\section*{Van Vleck susceptibility of $J=0$ ions}

\subsection*{Premises and result}

An ion whose ground level has total angular momentum $J=0$ carries no permanent magnetic moment. A magnetic field induces a moment by mixing an excited spin--orbit level into the ground state, and the resulting susceptibility stays finite at zero temperature.

We use SI units, measure angular momenta in units of $\hbar$, and take the Bohr magneton $\mu_B$ positive and the spin $g$ factor equal to 2. Relativity enters through the spin--orbit operator $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ of the open shell, with a constant $\zeta>0$. The ion is confined to one Russell--Saunders term with equal orbital and spin quantum numbers, $L=S\ge1$; matrix elements to other terms are dropped. The diamagnetic term is left out, so that $\chi$ denotes the paramagnetic part of the susceptibility. In a field $B$ along $z$ the Hamiltonian is
\begin{equation}\label{eq:H}
H=\lambda\,[\mathbf L\cdot\mathbf S+S(S+1)]+\mu_BB\,(g_LL_z+2S_z),\qquad \lambda>0,
\end{equation}
where $g_L$ is the orbital $g$ factor and the constant puts the lowest zero-field level at zero energy. With $\mathbf J=\mathbf L+\mathbf S$, the moment operator is
\begin{equation}\label{eq:mu}
\hat\mu_z=-\mu_B(g_LJ_z+\delta\,S_z),\qquad \delta=2-g_L .
\end{equation}
For $N$ ions per unit volume, each with mean moment $\bar\mu$, we define $\chi=\mu_0N\,\partial\bar\mu/\partial B$ at $B=0$, with $B$ the field acting on the ion. The ions are independent unless an exchange coupling is stated.

\textbf{Result.} The field couples the $J=0$ ground state only to the $J=1$ level, which lies at the energy $\lambda$. At $T=0$,
\begin{equation}\label{eq:main}
\chi_0=\frac{2\,\delta^2S(S+1)}{3}\,\frac{\mu_0N\mu_B^2}{\lambda}.
\end{equation}
For the $^7F_0$ level of $4f^6$ one has $S=3$, $g_L=1$ and $\lambda=\zeta/6$, so that
\begin{equation}\label{eq:f6}
\chi_0=\frac{8\mu_0N\mu_B^2}{\lambda}=\frac{48\mu_0N\mu_B^2}{\zeta}.
\end{equation}
For the spin triplet of $t_{2g}^4$ with orbital reduction factor $k$ one has $S=1$, $g_L=-k$ and $\lambda=\zeta/2$, so that
\begin{equation}\label{eq:t2g}
\chi_0=\frac{4(2+k)^2\mu_0N\mu_B^2}{3\lambda},\qquad
\chi_0\big|_{k=1}=\frac{24\mu_0N\mu_B^2}{\zeta}.
\end{equation}
The Gaussian forms follow by omitting $\mu_0$. Problems 1 to 4 prove these statements, Problems 5 and 6 add temperature and exchange, and Problem 7 applies them to a model of SmS.

\subsection*{Problem 1. The levels of $4f^6$}

Show that the zero-field levels of Eq.~\eqref{eq:H} are
\begin{equation}\label{eq:levels}
E_J=\tfrac12\lambda J(J+1),\qquad J=0,1,\dots,2S,
\end{equation}
and that the term of highest spin of $4f^6$ has $L=S=3$ and $\lambda=\zeta/6$.

\textbf{Solution.} Squaring $\mathbf J=\mathbf L+\mathbf S$ with $L=S$ gives $\mathbf L\cdot\mathbf S=\tfrac12J(J+1)-S(S+1)$, which is Eq.~\eqref{eq:levels}. Each $J$ from 0 to $2S$ occurs once, with states $|J,M\rangle$, and neighbouring levels are separated by $E_J-E_{J-1}=J\lambda$. For $\lambda>0$ the ground state is the singlet $|0\rangle\equiv|0,0\rangle$, followed by $J=1$ at $\lambda$ and $J=2$ at $3\lambda$.

Six parallel spins give $S=3$ and leave one of the seven $f$ orbitals empty. The seven choices have $M_L=-3,\dots,3$ and form a single multiplet with $L=3$, the term $^7F$. The Wigner--Eckart theorem, applied separately in orbital and in spin space, makes $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ proportional to $\mathbf L\cdot\mathbf S$ within one term. One diagonal element therefore fixes $\lambda$. The state with $M_L=M_S=3$ is the determinant with spin-up electrons in $m=3,2,1,0,-1,-2$. The spin-flip parts of both operators have no diagonal element in it, and the $z$ parts give
\begin{equation}
\tfrac12\zeta\,(3+2+1+0-1-2)=\lambda\cdot3\cdot3,\qquad \lambda=\frac{\zeta}{6}.
\end{equation}
Here $\mathbf L$ is the true orbital angular momentum, so $g_L=1$ and $\delta=1$.

\subsection*{Problem 2. The levels of $t_{2g}^4$}

Four $d$ electrons are confined to the three $t_{2g}$ orbitals of an octahedral site and coupled to $S=1$. Let $\zeta$ be the spin--orbit constant within these orbitals. Let the orbital moment in the Zeeman term be scaled by a factor $k$, with $k=1$ for pure $d$ orbitals. Show that Eq.~\eqref{eq:H} holds with $L=S=1$, $g_L=-k$ and $\lambda=\zeta/2$.

\textbf{Solution.} In terms of the $d$ orbitals $|m\rangle$ with Condon--Shortley phases, choose the $t_{2g}$ basis
\begin{equation}
|t_1\rangle=|{-1}\rangle,\qquad
|t_0\rangle=\frac{|2\rangle-|{-2}\rangle}{\sqrt2},\qquad
|t_{-1}\rangle=-|1\rangle .
\end{equation}
In this basis $l_z$ is diagonal with the elements $-1,0,1$. From $l_+|{-2}\rangle=2|{-1}\rangle$ and $l_+|1\rangle=2|2\rangle$ we obtain
\begin{equation}
\langle t_1|l_+|t_0\rangle=\langle t_0|l_+|t_{-1}\rangle=-\sqrt2 ,
\end{equation}
and the other elements of $l_+$ vanish. These are the matrices of an angular momentum 1 with the sign reversed. Within the $t_{2g}$ set, therefore, $\mathbf l=-\tilde{\mathbf l}$, where the effective angular momentum $\tilde{\mathbf l}$ has quantum number 1 and $\tilde l_z|t_m\rangle=m|t_m\rangle$. The spin--orbit operator becomes $-\zeta\sum_i\tilde{\mathbf l}_i\cdot\mathbf s_i$. With $\mathbf L=\sum_i\tilde{\mathbf l}_i$ the orbital Zeeman term is $-k\mu_BBL_z$, so $g_L=-k$ and $\delta=2+k$.

A state with $M_S=1$ has three spin-up electrons, which fill the set, and one spin-down electron. The three orbitals open to the latter give $M_L=1,0,-1$, hence $L=1$. In the state with $M_L=M_S=1$ the spin-down electron occupies $|t_1\rangle$, and the argument of Problem 1 gives
\begin{equation}
-\zeta\left[\tfrac12(1+0-1)-\tfrac12\cdot1\right]=\lambda\cdot1\cdot1,\qquad \lambda=\frac{\zeta}{2}.
\end{equation}
Since $\lambda>0$, the ground state is again a singlet, now of the effective total angular momentum $\mathbf J$.

\subsection*{Problem 3. Matrix elements of the moment}

Show that the moment operator connects $|0\rangle$ to $|1,0\rangle$ and to no other state. Show further that $b_1=|\langle1,0|S_z|0\rangle|$ and $b_2=|\langle2,0|S_z|1,0\rangle|$ are given by
\begin{equation}\label{eq:b}
b_1^2=\frac{S(S+1)}{3},\qquad b_2^2=\frac{4S(S+1)-3}{15},
\end{equation}
and that within each level $\hat\mu_z=-\bar g\mu_BJ_z$ with $\bar g=1+g_L/2$.

\textbf{Solution.} Every component of $\mathbf J$ annihilates the singlet, so Eq.~\eqref{eq:mu} gives $\hat\mu_z|0\rangle=-\mu_B\delta\,S_z|0\rangle$. The spin is a vector operator, $[J_a,S_b]=i\sum_c\epsilon_{abc}S_c$, and therefore
\begin{equation}
\mathbf J^2S_z|0\rangle=\sum_a[J_a,[J_a,S_z]]\,|0\rangle=2S_z|0\rangle,\qquad J_zS_z|0\rangle=0 .
\end{equation}
Thus $S_z|0\rangle$ has $J=1$ and $M=0$. The term contains one such state, so with a suitable phase $S_z|0\rangle=b_1|1,0\rangle$. In particular the singlet has no mean moment.

The Clebsch--Gordan expansion of the singlet in states $|M_L,M_S\rangle$ is, up to a phase,
\begin{equation}
|0\rangle=\frac{1}{\sqrt{2S+1}}\sum_{m=-S}^{S}(-1)^{S-m}\,|{-m},m\rangle .
\end{equation}
All spin projections have the same weight. The sums of $m^2$ and $m^4$ then give
\begin{equation}\label{eq:moments}
\langle0|S_z^2|0\rangle=\frac{S(S+1)}{3},\qquad
\langle0|S_z^4|0\rangle=\frac{S(S+1)\,[3S(S+1)-1]}{15}.
\end{equation}
The first of these is the squared norm of $S_z|0\rangle$, which is $b_1^2$.

For $L=S$ we have $\mathbf J\cdot\mathbf S=\mathbf J\cdot\mathbf L=\mathbf J^2/2$. By the projection theorem, $\mathbf S$ acts within a level as $\mathbf J/2$. Equation~\eqref{eq:mu} then gives $\bar g=g_L+\delta/2=1+g_L/2$, and the diagonal elements of $S_z$ vanish for $M=0$.

A vector operator changes $J$ by at most one. Hence $S_z|1,0\rangle$ has components along $|0\rangle$ and $|2,0\rangle$, and its squared norm is
\begin{equation}
b_1^2+b_2^2=\frac{\langle0|S_z^4|0\rangle}{b_1^2}=\frac{3S(S+1)-1}{5}.
\end{equation}
Subtracting $b_1^2$ completes Eq.~\eqref{eq:b}. For $4f^6$, $b_1^2=4$ and $b_2^2=3$. For $t_{2g}^4$, $b_1^2=2/3$ and $b_2^2=1/3$.

\subsection*{Problem 4. The susceptibility at zero temperature}

With $w=\delta\mu_BB$, show that the moment of the state that evolves from the singlet is
\begin{equation}\label{eq:moment}
\bar\mu=2b_1^2\,\delta\,\mu_B\,\frac{w}{\lambda}
\left[1-2\left(b_1^2-\frac{b_2^2}{3}\right)\frac{w^2}{\lambda^2}+O\!\left(\frac{w^4}{\lambda^4}\right)\right],
\end{equation}
and deduce Eqs.~\eqref{eq:main} to \eqref{eq:t2g}.

\textbf{Solution.} The Hamiltonian commutes with $J_z$, so the state stays in the block $M=0$, where the Zeeman term reduces to $wS_z$. By Problem 3 this block is tridiagonal in the basis $|J,0\rangle$. Its diagonal elements are $0,\lambda,3\lambda,\dots$, and its off-diagonal elements have the magnitudes $|w|b_1,|w|b_2,\dots$. Eliminating the amplitudes of the excited levels, from the highest downwards, turns the eigenvalue equation into a finite continued fraction:
\begin{equation}
E=-\cfrac{b_1^2w^2}{\lambda-E-\cfrac{b_2^2w^2}{3\lambda-E-\cdots}}\;.
\end{equation}
To lowest order $E=-b_1^2w^2/\lambda$. Inserting this on the right makes the main denominator $\lambda+(b_1^2-b_2^2/3)w^2/\lambda+O(w^4)$, so that
\begin{equation}\label{eq:E4}
E=-\frac{b_1^2w^2}{\lambda}+b_1^2\left(b_1^2-\frac{b_2^2}{3}\right)\frac{w^4}{\lambda^3}+O(w^6).
\end{equation}
The Hellmann--Feynman theorem gives $\bar\mu=-\partial E/\partial B$, which is Eq.~\eqref{eq:moment}. In weak fields this state is the ground state, and the linear term yields
\begin{equation}
\chi_0=\frac{2b_1^2\delta^2\mu_0N\mu_B^2}{\lambda}.
\end{equation}
With $b_1^2$ from Eq.~\eqref{eq:b} this is Eq.~\eqref{eq:main}. For $4f^6$ the factor $2b_1^2\delta^2$ equals 8, which proves Eq.~\eqref{eq:f6}. For $t_{2g}^4$ it equals $4(2+k)^2/3$. At $k=1$ this is 12, and $\lambda=\zeta/2$ completes Eq.~\eqref{eq:t2g}.

The susceptibility is proportional to $\delta^2$, the squared difference of the spin and orbital $g$ factors. If the two were equal, the moment would be proportional to $\mathbf J$ and could not mix different levels. The $J=2$ level first enters the energy in fourth order. Through second order in $B$, the bracket in Eq.~\eqref{eq:moment} is $1-6(\mu_BB/\lambda)^2$ for $4f^6$ and $1-\tfrac{10}{9}(2+k)^2(\mu_BB/\lambda)^2$ for $t_{2g}^4$.

\subsection*{Problem 5. Finite temperature}

Let $x=\lambda/k_BT$, $p_J=e^{-xJ(J+1)/2}$ and $Z=\sum_{J=0}^{2S}(2J+1)p_J$. Show that in thermal equilibrium $\chi=\mu_0N\mu_B^2\,\Phi(x)/\lambda$, where
\begin{equation}\label{eq:Phi}
\begin{split}
\Phi(x)=\frac1Z\Bigg\{&\frac{\bar g^2x}{3}\sum_{J=0}^{2S}(2J+1)J(J+1)\,p_J\\
&+\frac{\delta^2}{6}\sum_{J=1}^{2S}\left[(2S+1)^2-J^2\right](p_{J-1}-p_J)\Bigg\}.
\end{split}
\end{equation}
Find the limits of high and low temperature.

\textbf{Solution.} Define the strength of the coupling between neighbouring levels as $A_J=\sum_M|\langle J,M|S_z|J-1,M\rangle|^2$, with $A_0=0$. By rotational symmetry the trace of $S_z^2$ over level $J$ is one third of the trace of $\mathbf S^2$, namely $(2J+1)S(S+1)/3$. Insert a complete set of states between the two factors $S_z$. The level itself contributes $\sum_MM^2/4=(2J+1)J(J+1)/12$, and its neighbours contribute $A_J$ and $A_{J+1}$. Hence
\begin{equation}
A_J+A_{J+1}=\frac{2J+1}{12}\,[4S(S+1)-J(J+1)].
\end{equation}
This recurrence and $A_0=0$ determine every $A_J$. Because $J^3+(J+1)^3=(2J+1)(J^2+J+1)$, the solution is
\begin{equation}\label{eq:A}
A_J=\frac{J\,[(2S+1)^2-J^2]}{12}.
\end{equation}
It gives $A_1=b_1^2$, and it vanishes at $J=2S+1$, where the levels end.

Each $J$ occurs at most once for a given $M$, so nondegenerate perturbation theory applies in every block:
\begin{equation}
E_{JM}=E_J+\bar g\mu_BBM+w^2\sum_{J'=J\pm1}\frac{|\langle J',M|S_z|J,M\rangle|^2}{E_J-E_{J'}}+O(B^3).
\end{equation}
Expand the partition function $Z(B)=\sum_{J,M}e^{-E_{JM}/k_BT}$ in $B$. The linear term cancels between $M$ and $-M$. In second order each pair of neighbouring levels appears twice, with opposite energy denominators, and we find
\begin{equation}
\begin{split}
Z(B)=Z+\frac{(\mu_BB)^2}{2k_BT}\Bigg[&\frac{\bar g^2}{3k_BT}\sum_J(2J+1)J(J+1)\,p_J\\
&+2\delta^2\sum_{J\ge1}A_J\,\frac{p_{J-1}-p_J}{J\lambda}\Bigg]+\dots
\end{split}
\end{equation}
The relation $\chi=\mu_0Nk_BT\,\partial^2\ln Z(B)/\partial B^2$ at $B=0$, together with Eq.~\eqref{eq:A}, gives Eq.~\eqref{eq:Phi}. Its first sum is the Curie contribution of the populated levels with $J\ge1$. Its second sum is the Van Vleck contribution from the mixing of levels.

For $x\to0$ we have $p_{J-1}-p_J\simeq Jx$ and $Z\to(2S+1)^2$. The sums needed are
\begin{equation}
\sum_J(2J+1)J(J+1)=2S(S+1)(2S+1)^2=24\sum_JA_J .
\end{equation}
Since $4\bar g^2+\delta^2=2(g_L^2+4)$, it follows that
\begin{equation}
\chi\simeq\frac{\mu_0N\mu_B^2\,(g_L^2+4)\,S(S+1)}{3k_BT},
\end{equation}
which is the Curie law of uncoupled orbital and spin moments.

For $x\to\infty$ every $p_J$ with $J\ge1$ vanishes exponentially, and $\Phi\to2\delta^2b_1^2$ reproduces Eq.~\eqref{eq:main}. For $4f^6$, where $\bar g=3/2$, keep the terms linear in $p_1=e^{-x}$. The braces in Eq.~\eqref{eq:Phi} become $8+\tfrac12(9x-1)p_1$ and $Z$ becomes $1+3p_1$, so that
\begin{equation}\label{eq:low}
\frac{\chi}{\chi_0}=1+\frac{9x-49}{16}\,e^{-x}+O\!\left(xe^{-2x}\right).
\end{equation}
The susceptibility thus approaches $\chi_0$ from above, and its temperature dependence is exponentially small for $k_BT\ll\lambda$. The correction shown has its maximum at $x=58/9$.

\subsection*{Problem 6. Exchange between singlet ions}

Each ion has $\nu$ equivalent neighbours, coupled by $-K\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$ with every pair counted once, so that $K>0$ favours parallel spins. In the mean-field approximation, in which the state is a product of one-ion states, show that the product of singlets is locally stable if $2b_1^2\nu|K|<\lambda$. Show that its susceptibility at $T=0$ is then
\begin{equation}\label{eq:MF}
\chi_K=\frac{\chi_0}{1-2b_1^2\nu K/\lambda}.
\end{equation}

\textbf{Solution.} By Problem 3 and rotational symmetry, the states $|a\rangle=S_a|0\rangle/b_1$ with $a=x,y,z$ are an orthonormal basis of the $J=1$ level. Admix them to the singlet with small amplitudes $c_a$. To first order the mean spin has the components $s_a=2b_1\operatorname{Re}c_a$, while the mean of $\mathbf J$ vanishes. The spin--orbit energy rises by $\lambda\sum_a|c_a|^2$. Imaginary parts of the $c_a$ and admixtures of higher levels cost energy without adding spin in this order. The least cost of a mean spin $\mathbf s$ is therefore $\lambda s^2/(4b_1^2)$.

Since $|\mathbf s_i\cdot\mathbf s_j|\le(s_i^2+s_j^2)/2$, the exchange energy of any pattern of spins is at least $-\tfrac12\nu|K|\sum_is_i^2$. Every small distortion thus raises the total energy if $2b_1^2\nu|K|<\lambda$. In a uniform field, with $s$ the mean spin along $z$, the energy per ion to second order is
\begin{equation}
\varepsilon(s)=\left(\frac{\lambda}{4b_1^2}-\frac{\nu K}{2}\right)s^2+ws .
\end{equation}
Its minimum lies at $s=-2b_1^2w/(\lambda-2b_1^2\nu K)$. The moment is $\bar\mu=-\mu_B\delta\,s$, which gives Eq.~\eqref{eq:MF}.

\subsection*{Problem 7. Sm$^{2+}$ in semiconducting SmS}

Model semiconducting SmS as Sm$^{2+}$ ions in the $^7F$ term of $4f^6$, with closed-shell sulfide ions and no free carriers. Assume that the samarium ions occupy sites of cubic symmetry on a face-centred cubic lattice, with an assumed cube edge $a=0.6$~nm and an assumed $\zeta=210$~meV. All numbers below belong to this model.

(a) Find $\chi_0$, and show that a cubic crystal field leaves it unchanged in first order. With the crystal field set to zero, find (b) the moment at $T=0$ in a field of 10~T, (c) the susceptibility up to 300~K, and (d) the effect at $T=0$ of an assumed nearest-neighbour exchange $K=0.05$~meV.

\textbf{Solution.} (a) The $J=1$ level lies at $\lambda=\zeta/6=35$~meV, or $\lambda/k_B=406$~K. The cubic cell holds four samarium ions, so $N=4/a^3=18.5$~nm$^{-3}$. Equation~\eqref{eq:f6} gives the dimensionless SI susceptibility
\begin{equation}
\chi_0=\frac{32\mu_0\mu_B^2}{a^3\lambda},\qquad 10^3\chi_0=2.86.
\end{equation}
Replacing $N$ by the Avogadro constant gives the SI molar susceptibility, 0.0929~cm$^3$/mol.

Within an $f$ shell a cubic potential consists of a constant, which shifts all levels alike, and tensors of rank 4 and 6. Consider the terms of the ground-state energy that are of second order in $B$ and of first order in these tensors. Each Zeeman factor changes $J$ by at most one. The tensor is therefore taken either within $J=1$ or between $J=0$ and a level with $J\le2$. All these elements vanish by the triangle rule, so $\chi_0$ has no first-order correction.

(b) The expansion parameter is $\mu_BB/\lambda=0.0165$. Equation~\eqref{eq:moment} becomes
\begin{equation}
\bar\mu\simeq8\mu_B\,\frac{\mu_BB}{\lambda}\left[1-6\left(\frac{\mu_BB}{\lambda}\right)^2\right]=0.132\,\mu_B .
\end{equation}
The cubic term lowers the moment by 0.16 percent of its linear value.

(c) Equation~\eqref{eq:Phi} with $S=3$, $\bar g=3/2$ and $\delta=1$ gives $\chi/\chi_0=\Phi/8$. The singlet population is $1/Z$. The effective moment, defined by $\chi=\mu_0N\mu_{\mathrm{eff}}^2/(3k_BT)$, is $\mu_{\mathrm{eff}}=\mu_B\sqrt{3\Phi/x}$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $x$ & $1/Z$ & $\chi/\chi_0$ & $\mu_{\mathrm{eff}}/\mu_B$\\
\hline
50 & 8.12 & 0.999 & 1.0004 & 1.72\\
100 & 4.06 & 0.951 & 0.9873 & 2.42\\
200 & 2.03 & 0.712 & 0.8217 & 3.12\\
300 & 1.35 & 0.537 & 0.6696 & 3.45\\
\hline
\end{tabular}
\end{center}
The maximum indicated by Eq.~\eqref{eq:low}, located with the full Eq.~\eqref{eq:Phi}, lies at 63.0~K and exceeds $\chi_0$ by 0.089 percent. At 300~K the Curie terms of the excited levels supply 21 percent of $\chi$, but they do not make up for the loss of Van Vleck susceptibility, and $\chi$ is below $\chi_0$. As $T\to0$ the susceptibility tends to $\chi_0$, so $\mu_{\mathrm{eff}}$ vanishes as $\sqrt T$.

The susceptibility stays on a plateau close to $\chi_0$ up to about 100~K and then falls, because the Van Vleck part drops by more than the Curie part of the excited levels gains. The figure shows $\chi/\chi_0$ and these two parts, the second and first sums of Eq.~\eqref{eq:Phi}, for independent $4f^6$ ions with $\lambda=35$~meV and no crystal field. The fall begins well below the marked temperature $\lambda/k_B$, and the maximum at 63.0~K is too shallow to be seen on this scale.

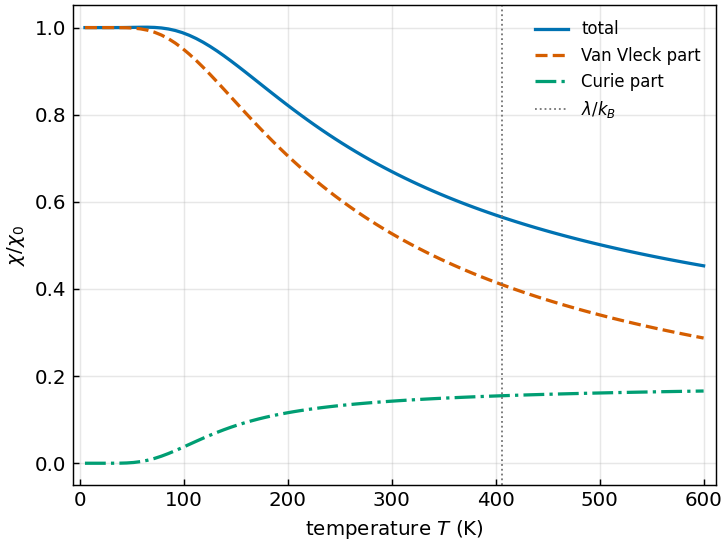

(d) The face-centred cubic lattice has $\nu=12$. With $b_1^2=4$ we find $8\nu K/\lambda=0.137$, which is less than one, so the singlet state is locally stable. Equation~\eqref{eq:MF} gives
\begin{equation}
\chi_K=\frac{8\mu_0N\mu_B^2}{\lambda-8\nu K},\qquad 10^3\chi_K=3.31,
\end{equation}
which is 1.16 times the value for independent ions. At given $N$, the zero-temperature susceptibility of the coupled model thus determines the combination $\lambda-8\nu K=30.2$~meV, which reduces to the energy of the $J=1$ level when $K=0$.